# Spin purification of a two-open-shell determinant: examination with solutions

**Conventions.** The orbitals $a$ and $b$ are real and normalised, with overlap $s=\langle a|b\rangle$ and $-1<s<1$. The Hamiltonian $H$ contains no spin operators. Spin is measured in units of $\hbar$. In products such as $ab$ the first factor belongs to electron 1 and the second to electron 2; the same holds for $\alpha\beta$. Two-electron integrals are written
$$(ij|kl)=\iint i(1)j(1)\,g_{12}\,k(2)l(2)\,d\tau_1d\tau_2,\qquad g_{12}=\frac{e^2}{4\pi\varepsilon_0 r_{12}},$$
with $J_{ab}=(aa|bb)$ and $K_{ab}=(ab|ab)$.

## Problem 1: Singlet and triplet parts

The determinant with $a$ occupied by an $\alpha$ electron and $b$ by a $\beta$ electron is
$$\Phi=\frac{1}{\sqrt2}\left(ab\,\alpha\beta-ba\,\beta\alpha\right).$$
Split $\Phi$ into a singlet and a triplet part and find the weight of each.

**Solution.** Write each spin product as a combination of its symmetric and antisymmetric forms:
$$\alpha\beta=\tfrac12\left[(\alpha\beta+\beta\alpha)+(\alpha\beta-\beta\alpha)\right],\qquad \beta\alpha=\tfrac12\left[(\alpha\beta+\beta\alpha)-(\alpha\beta-\beta\alpha)\right].$$
Insertion gives $\Phi=\Psi_S+\Psi_T$ with
$$\Psi_S=\frac{1}{2\sqrt2}(ab+ba)(\alpha\beta-\beta\alpha),\qquad \Psi_T=\frac{1}{2\sqrt2}(ab-ba)(\alpha\beta+\beta\alpha).$$
The antisymmetric spin function is the singlet, and the symmetric one is the triplet component with $M_S=0$.

The spatial norms follow from $\langle ab|ab\rangle=1$ and $\langle ab|ba\rangle=s^2$:
$$\|ab\pm ba\|^2=2\pm2s^2.$$
Each spin function $\alpha\beta\mp\beta\alpha$ has squared norm 2. The weights are therefore
$$w_S=\tfrac18\,(2+2s^2)\cdot2=\frac{1+s^2}{2},\qquad w_T=\tfrac18\,(2-2s^2)\cdot2=\frac{1-s^2}{2}.$$
Their sum is 1, so $\Phi$ is normalised for every $s$.

## Problem 2: The spin expectation value

Find $\langle S^2\rangle$ for $\Phi$ directly from the spin operators, and compare it with the weights of Problem 1.

**Solution.** For two electrons
$$S^2=\tfrac34+\tfrac34+2\,\mathbf s_1\cdot\mathbf s_2 .$$
The operator $P=\tfrac12+2\,\mathbf s_1\cdot\mathbf s_2$ exchanges the two spins: $\mathbf s_1\cdot\mathbf s_2$ equals $\tfrac14$ on the triplet and $-\tfrac34$ on the singlet, so $P$ equals $+1$ and $-1$ there. Hence $S^2=1+P$.

Exchange of the spins in $\Phi$ gives
$$P\Phi=\frac{1}{\sqrt2}\left(ab\,\beta\alpha-ba\,\alpha\beta\right),\qquad \langle\Phi|P\Phi\rangle=\tfrac12\left(-\langle ab|ba\rangle-\langle ba|ab\rangle\right)=-s^2 .$$
Thus
$$\boxed{\langle S^2\rangle=1-s^2}$$
The weights give the same value, because $S^2$ is 0 on the singlet and 2 on the triplet: $2w_T=1-s^2$. Conversely,
$$w_T=\tfrac12\langle S^2\rangle,\qquad w_S=1-\tfrac12\langle S^2\rangle .$$

## Problem 3: The purified energy

Let $E_\text{mix}=\langle\Phi|H|\Phi\rangle$, and let $E_T$ be the energy of the normalised high-spin determinant built from the same $a$ and $b$, both with $\alpha$ spin. Express the energy $E_S$ of the normalised singlet part through $E_\text{mix}$, $E_T$ and $\langle S^2\rangle$. Show that a closed-shell core leaves the result unchanged.

**Solution.** Since $H$ commutes with $S^2$, the function $H\Psi_T$ is again a triplet, and $\langle\Psi_S|H|\Psi_T\rangle=0$. The energy of the determinant is then a weighted mean:
$$E_\text{mix}=w_SE_S+w_T\,\frac{\langle\Psi_T|H|\Psi_T\rangle}{\langle\Psi_T|\Psi_T\rangle}.$$
The last fraction equals $E_T$. Both $\Psi_T$ and the high-spin determinant have the spatial factor $ab-ba$, and $H$ acts on that factor alone.

Solving for $E_S$ with the weights of Problem 2 gives
$$\boxed{E_S=\frac{2E_\text{mix}-\langle S^2\rangle E_T}{2-\langle S^2\rangle}=\frac{2E_\text{mix}-(1-s^2)E_T}{1+s^2}}$$

Now add doubly occupied core orbitals $c$, orthonormal among themselves and orthogonal to $a$ and $b$. Each pair is created by $c^\dagger_\alpha c^\dagger_\beta$, a singlet operator that commutes with all components of the total spin. Placing these operators in front of $\Psi_S$ and $\Psi_T$ leaves their spins unchanged. The orthogonality leaves their norms unchanged as well. The weights, $\langle S^2\rangle$ and the boxed formula carry over, provided that the same core stands in both determinants.

## Problem 4: The splitting in terms of integrals

Take $H=h(1)+h(2)+g_{12}$, with a real, symmetric one-electron operator $h$ and $h_{ij}=\langle i|h|j\rangle$. Find $E_\text{mix}$, $E_S$, $E_T$ and the splitting $E_S-E_T$. Specialise to $s=0$.

**Solution.** The two terms of $\Phi$ have orthogonal spin functions, so no cross term survives:
$$E_\text{mix}=\langle ab|H|ab\rangle=h_{aa}+h_{bb}+J_{ab}\equiv A .$$
The cross element needed for the spin states is
$$\langle ab|H|ba\rangle=2s\,h_{ab}+K_{ab}\equiv B .$$
With the spatial functions $ab\pm ba$ and their norms from Problem 1,
$$E_S=\frac{A+B}{1+s^2},\qquad E_T=\frac{A-B}{1-s^2}.$$
Subtraction over the common denominator gives
$$E_S-E_T=\frac{(A+B)(1-s^2)-(A-B)(1+s^2)}{1-s^4}=\frac{2\,(B-s^2A)}{1-s^4}.$$
For orthogonal orbitals, $s=0$ and $B=K_{ab}$, so that
$$\boxed{E_S=2E_\text{mix}-E_T,\qquad E_S-E_T=2K_{ab}}$$
The determinant lies halfway between the two states: $E_\text{mix}=E_T+K_{ab}=E_S-K_{ab}$.

## Problem 5: Two misuses of the formula

(a) The formula for $s=0$ is applied to a determinant with $s\neq0$. Find the error.

(b) The triplet energy is taken from a separate minimisation over all high-spin determinants of a class that contains the one built from $a$, $b$ and the common core. Find the sign and size of the error.

**Solution.** (a) From Problem 3, $2E_\text{mix}=(1+s^2)E_S+(1-s^2)E_T$. Therefore
$$2E_\text{mix}-E_T=E_S+s^2(E_S-E_T).$$
The result is too high when the singlet lies above the triplet, and too low in the opposite case.

(b) The minimisation gives $E_T-\delta$ with $\delta\ge0$, since the original determinant belongs to the class. Insertion into the purification formula gives
$$E_S^{(\delta)}=E_S+\frac{1-s^2}{1+s^2}\,\delta .$$
The relaxed triplet energy thus raises the purified singlet energy, or leaves it unchanged when $\delta=0$. For $s=0$ the shift is the full $\delta$.

## Problem 6: The n → p excitation of silylene

Silylene, SiH$_2$, is the fragment that remains when the process gas silane, SiH$_4$, loses H$_2$. Its three nuclei lie in a plane. Consider a model with two explicit electrons and two orthonormal orbitals on silicon: $n$, even under reflection in the plane, and $p$, odd under it. All other electrons enter through an operator $h$ that is even under the reflection. The closed-shell reference has both electrons in $n$, with energy $E_0$. Show that the determinant with $n$ occupied by $\alpha$ and $p$ by $\beta$ has $s=0$, and that its energy is stationary under mixing of $n$ and $p$.

**Solution.** The product $np$ is odd under reflection. Its integral vanishes, hence $s=0$ and $\langle S^2\rangle=1$. The weights of singlet and triplet are both $\tfrac12$, and Problem 4 applies with $a=n$, $b=p$.

Let the $\alpha$ orbital change to $n+\eta p$ and the $\beta$ orbital to $p+\eta' n$, with small real $\eta$ and $\eta'$. The norms change in second order. The first-order change of the energy is
$$2\eta\,\langle np|H|pp\rangle+2\eta'\,\langle np|H|nn\rangle .$$
The function $np$ is odd under reflection of both electrons, whereas $pp$ and $nn$ are even, and $H$ is even. Both elements vanish. The open-shell determinant is therefore a mean-field solution within the two-orbital space.

## Problem 7: The integrals of the model

Let $x$ be normal to the plane and $z$ lie in it. Take
$$n=\sqrt{1-t}\;\chi_s+\sqrt t\;\chi_{p_z},\qquad p=\chi_{p_x},$$
with the common radial function $R(r)\propto r^2e^{-\zeta r}$. Derive $K_{np}$ and the energy $E_\text{mix}-E_0$.

**Solution.** *Angular part.* Let $n_x$ and $n_z$ be the components of the unit vector $\mathbf r/r$. With the factor $1/\sqrt{4\pi}$ taken out, the angular functions are $1$ for $\chi_s$ and $\sqrt3\,n_x$, $\sqrt3\,n_z$ for the $p$ functions. The expansion
$$\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}P_k(\cos\gamma)$$
and the addition theorem show that averaging $P_k(\cos\gamma)$ against a harmonic of degree $k$ returns that harmonic divided by $2k+1$. Harmonics of other degrees give zero. An integral is thus the sum over $k$ of the radial integral $R^k$, times the spherical average of the product of the two degree-$k$ parts, divided by $2k+1$.

The required products are
$$\begin{aligned}
np&:\ \sqrt{3(1-t)}\,n_x+3\sqrt t\,n_xn_z,\\
nn&:\ 1+2\sqrt{3t(1-t)}\,n_z+t(3n_z^2-1),\\
pp&:\ 1+(3n_x^2-1).
\end{aligned}$$
With the averages $\overline{n_x^2}=\tfrac13$, $\overline{n_x^2n_z^2}=\tfrac1{15}$ and $\overline{n_z^4}=\tfrac15$, they give
$$K_{np}=\frac{1-t}{3}R^1+\frac{3t}{25}R^2,$$
$$J_{nn}=R^0+\frac{4t(1-t)}{3}R^1+\frac{4t^2}{25}R^2,\qquad J_{np}=R^0-\frac{2t}{25}R^2 .$$

*Radial part.* In the variable $u=2\zeta r$ the normalised radial density is $u^6e^{-u}/6!$. The regions $r_2<r_1$ and $r_2>r_1$ contribute equally, so
$$R^k=\frac{e^2}{4\pi\varepsilon_0}\,2\zeta\,I_k,\qquad I_k=\frac{2}{(6!)^2}\int_0^\infty u^{5-k}e^{-u}\left[\int_0^u v^{6+k}e^{-v}dv\right]du .$$
The inner integral is $(6+k)!\left[1-e^{-u}\sum_{j=0}^{6+k}u^j/j!\right]$. Integration term by term yields
$$I_k=\frac{2(6+k)!}{(6!)^2}\left[(5-k)!-\sum_{j=0}^{6+k}\frac{(5-k+j)!}{j!\,2^{\,6-k+j}}\right].$$

*Energy.* With $\Delta=h_{pp}-h_{nn}$, the reference energy is $E_0=2h_{nn}+J_{nn}$ and the open-shell determinant has $E_\text{mix}=h_{nn}+h_{pp}+J_{np}$. The integral $R^0$ cancels in the difference:
$$E_\text{mix}-E_0=\Delta-\frac{4t(1-t)}{3}R^1-\frac{2t(1+2t)}{25}R^2 .$$

## Problem 8: Purified excitation energies

Use the assumed parameters $\zeta=$ 2.0 Å$^{-1}$, $t=$ 0.2 and $\Delta=$ 4.0 eV.

(a) Compute the triplet and singlet excitation energies of the model.

(b) The $\beta$ orbital is now tilted to $b=\sqrt{1-s^2}\,p+s\,n$ with $s=$ 0.3, while the $\alpha$ orbital remains $n$. Find the determinant energy and the purified energy, and explain why the latter differs from (a).

**Solution.** (a) The radial sums are $I_1=$ 0.09046 and $I_2=$ 0.06813. They give $R^1=$ 5.21 eV and $R^2=$ 3.92 eV, and hence $K_{np}=$ 1.48 eV. Problem 4 supplies $E_T=E_\text{mix}-K_{np}$ and $E_S=2E_\text{mix}-E_T$:

| Energy above $E_0$ | Value (eV) |
|---|---|
| Triplet, $E_T$ | 1.32 |
| Determinant, $E_\text{mix}$ | 2.80 |
| Purified singlet, $E_S$ | 4.28 |

The splitting is $2K_{np}=$ 2.97 eV. These energies belong to the model with its assumed parameters.

(b) The product $nb$ equals $\sqrt{1-s^2}\,np+s\,nn$. The cross element between $np$ and $nn$ vanishes by reflection, so the tilted determinant has the energy
$$E'_\text{mix}=(1-s^2)E_\text{mix}+s^2E_0 .$$
Since $E_\text{mix}>E_0$ here, the tilt lowers the energy. The stationary point of Problem 6 is therefore not a minimum.

The antisymmetric function $nb-bn$ equals $\sqrt{1-s^2}\,(np-pn)$, so $E_T$ is unchanged. Problem 3 then gives
$$E'_S=\frac{2E'_\text{mix}-(1-s^2)E_T}{1+s^2}=\frac{(1-s^2)E_S+2s^2E_0}{1+s^2}.$$

| Quantity for the tilted determinant | Value |
|---|---|
| $\langle S^2\rangle$ | 0.910 |
| Singlet weight $w_S$ | 0.545 |
| $E'_\text{mix}-E_0$ | 2.55 eV |
| Purified, $E'_S-E_0$ | 3.58 eV |
| Formula for $s=0$ misapplied, $2E'_\text{mix}-E_T-E_0$ | 3.78 eV |

The purified energy lies below the open-shell singlet by
$$E_S-E'_S=\frac{2s^2}{1+s^2}(E_S-E_0),$$
which is 0.707 eV. Purification has removed the triplet, but the remaining singlet still contains the closed-shell configuration $nn$. That configuration is even under reflection, while the open-shell singlet is odd. Projection onto the odd part removes $nn$ and restores
$$\boxed{E_S=2E_\text{mix}-E_T=E_T+2K_{np}}$$
for the n → p excitation, with $E_\text{mix}$ and $E_T$ taken from the untilted orbitals.

All four curves meet at $s=$ 0.728, where the tilted determinant has fallen to the triplet energy. They show the energies above $E_0$ of the determinant, the triplet, the purified singlet and the misapplied $s=0$ formula against the overlap $s$, with $\zeta=$ 2.0 Å$^{-1}$, $t=$ 0.2 and $\Delta=$ 4.0 eV held fixed. The misapplied formula lies above the purified energy at smaller nonzero $s$ and below it at larger $s$, as Problem 5(a) requires.

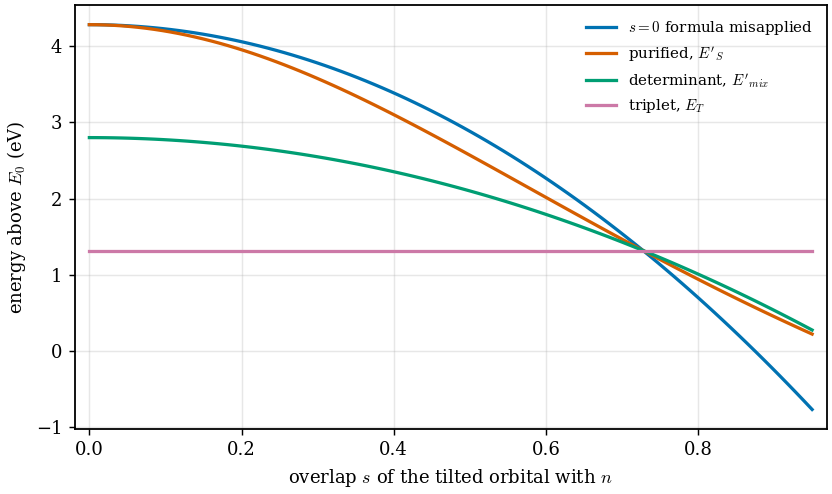

